# Chlorine blocking of hydrogen activation on tungsten

## Problem

Tungsten is deposited by $\mathrm{WCl_6+3H_2\to W+6HCl}$. Model the surface as a lattice of equivalent sites, each free ($\ast$) or holding one adsorbate, with random occupancy and no lateral interactions. The mechanism is

$$\mathrm{H_2}+2\ast\rightleftharpoons 2\mathrm{H}^\ast \tag{A}$$

$$\mathrm{H}^\ast+\mathrm{Cl}^\ast\rightleftharpoons \mathrm{HCl}+2\ast \tag{B}$$

$$\mathrm{WCl_6}+6\ast\to \mathrm{W}+6\mathrm{Cl}^\ast \tag{C}$$

Deposited tungsten renews the surface, keeping the number of sites constant. Take chlorine as the sole abundant adsorbate, so that the others are omitted from the site balance. The gases are ideal and at the surface temperature. The assumed values below define a model surface, and the results belong to that model.

| Quantity | Value |
|---|---|
| Temperature $T$ | 900 K |
| Pressure $P_{\mathrm{H_2}}$ at the surface | 1000 Pa |
| Pressure $P_{\mathrm{HCl}}$ at the surface | 10 Pa |
| Standard pressure $P^\circ$ | 10⁵ Pa |
| Mass $m$ of H₂ | 2.016 amu |
| $\Delta G^\circ$ of $\mathrm{HCl}+\ast\to\mathrm{Cl}^\ast+\tfrac12\mathrm{H_2}$ at $T$ (assumed) | −80 kJ/mol |
| Dissociation probability $s_0$ per H₂ impact on the clean surface (assumed) | 0.1 |
| Deposition rate $J$ of W atoms (assumed) | 10¹⁵ cm⁻² s⁻¹ |

Treating (A) and (B) as equilibrated, find **(a)** the free-site fraction, **(b)** the forward rate of H₂ dissociation and **(c)** its orders in H₂ and HCl. Then **(d)** check the equilibration of (A) against the deposition rate.

## Solution

### (a) Free sites

> **Predict.** Which combination of (A) and (B) eliminates adsorbed hydrogen?

Half of (A) added to (B) gives

$$\mathrm{Cl}^\ast+\tfrac12\mathrm{H_2}\rightleftharpoons\ast+\mathrm{HCl}.$$

The tabulated $\Delta G^\circ$ belongs to the reverse of this reaction, so a large $K=e^{-\Delta G^\circ/RT}$ favors adsorbed chlorine. Take as activities the reduced pressures $p_i=P_i/P^\circ$, the chlorine coverage $\theta$ and the free fraction $v$. The law of mass action then reads

$$K=\frac{\theta\sqrt{p_{\mathrm{H_2}}}}{v\,p_{\mathrm{HCl}}},\qquad x\equiv\frac{K p_{\mathrm{HCl}}}{\sqrt{p_{\mathrm{H_2}}}}=\frac{\theta}{v}.$$

The site balance $\theta+v=1$ gives

$$v=\frac1{1+x}=\frac{\sqrt{p_{\mathrm{H_2}}}}{\sqrt{p_{\mathrm{H_2}}}+Kp_{\mathrm{HCl}}}. \tag{1}$$

With $RT$ = 7.48 kJ/mol, $K$ = 4.40 × 10⁴. The reduced pressures are $p_{\mathrm{H_2}}$ = 0.0100 and $p_{\mathrm{HCl}}$ = 1.00 × 10⁻⁴. Hence $x$ = 44.0, $\theta$ = 0.978 and $v$ = **0.0222**.

### (b) Forward dissociation rate

> **Predict.** Step (A) needs two neighboring free sites. Which power of $v$ enters its rate?

Under random occupancy both sites of a pair are free with probability $v^2$. Kinetic theory gives the impact flux $P_{\mathrm{H_2}}/\sqrt{2\pi mk_BT}$. The number of molecules dissociating per unit area and time is therefore

$$r_f=kP_{\mathrm{H_2}}v^2=\frac{kP_{\mathrm{H_2}}}{(1+x)^2},\qquad k=\frac{s_0}{\sqrt{2\pi mk_BT}}. \tag{2}$$

Here $k$ = 6.19 × 10¹⁷ cm⁻² s⁻¹ Pa⁻¹, and

$r_f$ = (6.19 × 10¹⁷ cm⁻² s⁻¹ Pa⁻¹)(1000 Pa)(0.0222)² = **3.06 × 10¹⁷ cm⁻² s⁻¹**.

Chlorine lowers the rate by a factor of 2020 from the clean-surface value of 6.19 × 10²⁰ cm⁻² s⁻¹.

### (c) Reaction orders

> **Predict.** Step (A) consumes one H₂ molecule. Does doubling the H₂ pressure double $r_f$?

Hydrogen both strikes the surface and frees sites by removing chlorine. Define the order $n_i=\partial\ln r_f/\partial\ln P_i$ at fixed temperature and fixed pressure of the other gas. Since $d\ln(1+x)=\theta\,d\ln x$, equation (2) gives

$$d\ln r_f=d\ln P_{\mathrm{H_2}}-2\theta\left(d\ln P_{\mathrm{HCl}}-\tfrac12\,d\ln P_{\mathrm{H_2}}\right),$$

so that

$$n_{\mathrm{H_2}}=1+\theta,\qquad n_{\mathrm{HCl}}=-2\theta.$$

The orders are **1.98** in H₂ and **−1.96** in HCl. On a strongly poisoned surface, $x\gg1$, they tend to 2 and −2, and

$$r_f\simeq\frac{kP^\circ}{K^2}\left(\frac{P_{\mathrm{H_2}}}{P_{\mathrm{HCl}}}\right)^2. \tag{3}$$

This limit gives 3.20 × 10¹⁷ cm⁻² s⁻¹, which exceeds equation (2) by the factor $(1+1/x)^2$ = 1.05.

Equation (2) and its limit (3) are compared in the figure as functions of the HCl pressure, at $T$ = 900 K and $P_{\mathrm{H_2}}$ = 1000 Pa. On logarithmic axes the slope of the full rate is the order $-2\theta$, which changes from 0 on the clean surface to −2 on the poisoned one and passes −1 at $x=1$, where $P_{\mathrm{HCl}}$ = 0.228 Pa. Below this pressure the limit (3) exceeds even the clean-surface rate, whereas at the given 10 Pa the two curves nearly coincide.

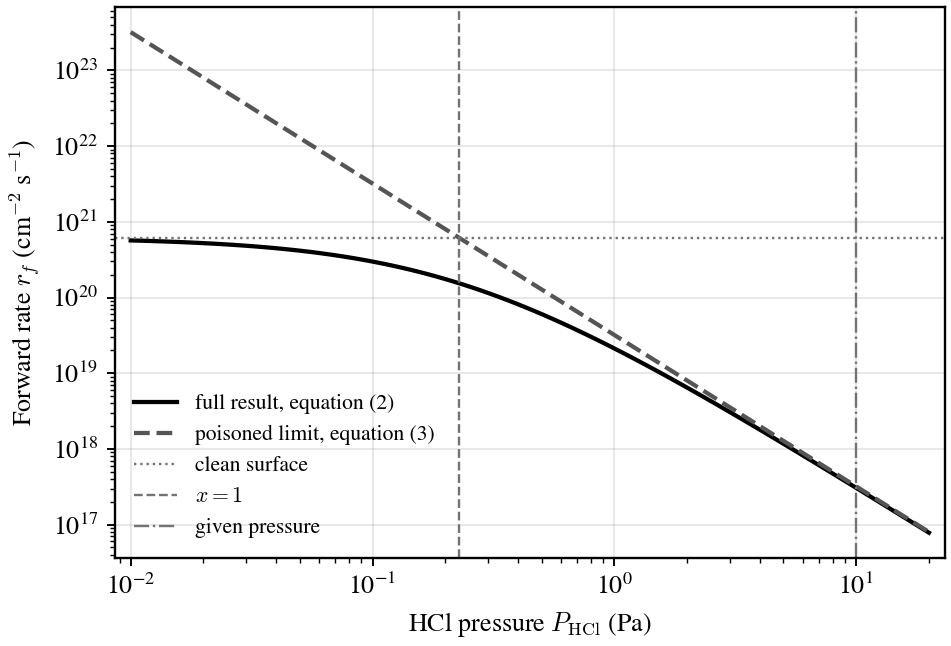

> **Predict.** What happens if both pressures are doubled?

Multiplying $P_{\mathrm{H_2}}$ by $a$ and $P_{\mathrm{HCl}}$ by $b$ turns $x$ into $bx/\sqrt a$. The rate is multiplied by $a(1+x)^2/(1+bx/\sqrt a)^2$:

| Pressure doubled | Factor from (2) | Factor from (3) |
|---|---|---|
| H₂ | 3.93 | 4 |
| HCl | 0.256 | 1/4 |
| Both | 1.01 | 1 |

With both doubled, the loss of free pairs nearly cancels the gain in impacts.

### (d) Forward rate and net rate

> **Predict.** Is the deposition rate equal to $r_f/3$?

Adsorbed hydrogen also recombines, at the rate $r_b=k_b\theta_{\mathrm H}^2$, where $\theta_{\mathrm H}$ is its coverage. Each W atom brings six Cl atoms, whose removal takes three H₂ molecules. In the steady state,

$$3J=r_f-r_b=(1-z)\,r_f,\qquad z\equiv r_b/r_f.$$

Thus $r_f/3$ is an upper bound on $J$, and equilibration of (A) means $1-z\ll1$.

To test this, keep (B) equilibrated and let $z$ differ from 1. The definition of $z$ gives $\theta_{\mathrm H}/v=\sqrt{zkP_{\mathrm{H_2}}/k_b}$, which is $\sqrt z$ times its equilibrium value. Equilibrium of (B) fixes $\theta_{\mathrm H}\theta/v^2$ at a given HCl pressure, so $\theta/v$ becomes $x/\sqrt z$. Then

$$3J=\frac{(1-z)\,kP_{\mathrm{H_2}}}{\left(1+x/\sqrt z\right)^2}.$$

For $3J$ = 3.00 × 10¹⁵ cm⁻² s⁻¹, the root that tends to 1 as $J\to0$ is $z$ = **0.9901**. The forward rate then lies 0.97 % below the result of (b), so equations (1) and (2) are consistent with the assumed deposition rate to within that margin. The orders found in (c) describe the one-way activation of hydrogen, of which the fraction $1-z$ = 0.99 % goes into net chloride reduction.